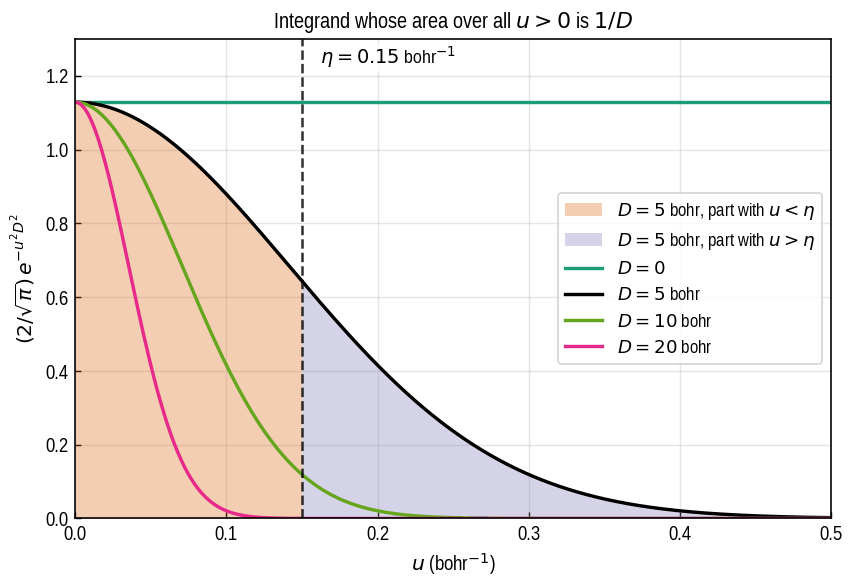

How much of the Coulomb interaction between two unit charges 5 bohr apart is left for a direct sum over neighbours in a crystal, once its smooth part has been moved to reciprocal space? The graph evaluates an exact identity: the area under each curve, over all $u>0$, is $1/D$, with $D$ the distance between the charges.

**The black curve** represents the pair at 5 bohr. Its whole area is therefore $1/5 = 0.200$ bohr$^{-1}$. Each $u$ contributes a Gaussian in $D$ of width about $1/u$, so small $u$ means broad, smooth pieces of the interaction and large $u$ means narrow ones.

**The dashed line** divides the pieces at a chosen value $\eta$. The orange area goes to reciprocal space, where smooth functions need few terms. The blue area is summed directly. Three heights on the black curve give the orange area: 1.13 at $u=0$, 0.98 at $u=0.075$, and $h$, which you read where the curve meets the dashed line. Simpson's rule then gives

$$A_{\text{orange}} \approx \frac{0.15}{6}\,(1.13 + 4\times 0.98 + h) \approx 0.142\ \text{bohr}^{-1}.$$

If every height is off by 0.02 in the same direction, the area shifts by 0.003; the error of Simpson's rule is much smaller. The blue area is the remainder, $0.200-0.142 = 0.058\pm0.003$ bohr$^{-1}$. The direct sum thus carries $29\pm2$ per cent of the interaction at this distance.

**The green curve** shows what doubling the distance does. Its total area is only halved, to 0.100 bohr$^{-1}$, but its tail beyond $\eta$ shrinks far more. One height, 0.12 at the dashed line, is enough to bound that tail. Since $u/\eta \ge 1$ there, inserting this factor into the integral can only enlarge it, and the result is elementary:

$$A_{\text{tail}} < \frac{0.12}{2\eta D^2} = \frac{0.12}{2\times0.15\times100} = 0.004\ \text{bohr}^{-1}.$$

A reading error of 0.01 changes this bound by about 0.0003. At most some 4 per cent of the interaction is left for the direct sum at 10 bohr. Follow **the magenta curve** to the dashed line to see why neighbours at 20 bohr can be dropped from that sum altogether.

**The teal line** adds the case $D=0$, a charge paired with itself. It never falls, so its total area is infinite, yet the part left of the dashed line is a finite rectangle, $1.13\times0.15 \approx 0.17$ bohr$^{-1}$, uncertain by 0.003 for the same reading error of 0.02. The reciprocal-space sum yields the total of the smooth parts from all lattice sites, the charge's own site included, so this self-term has to be subtracted once. It is larger than the orange area because, at every $u>0$, separating the charges lowers the integrand.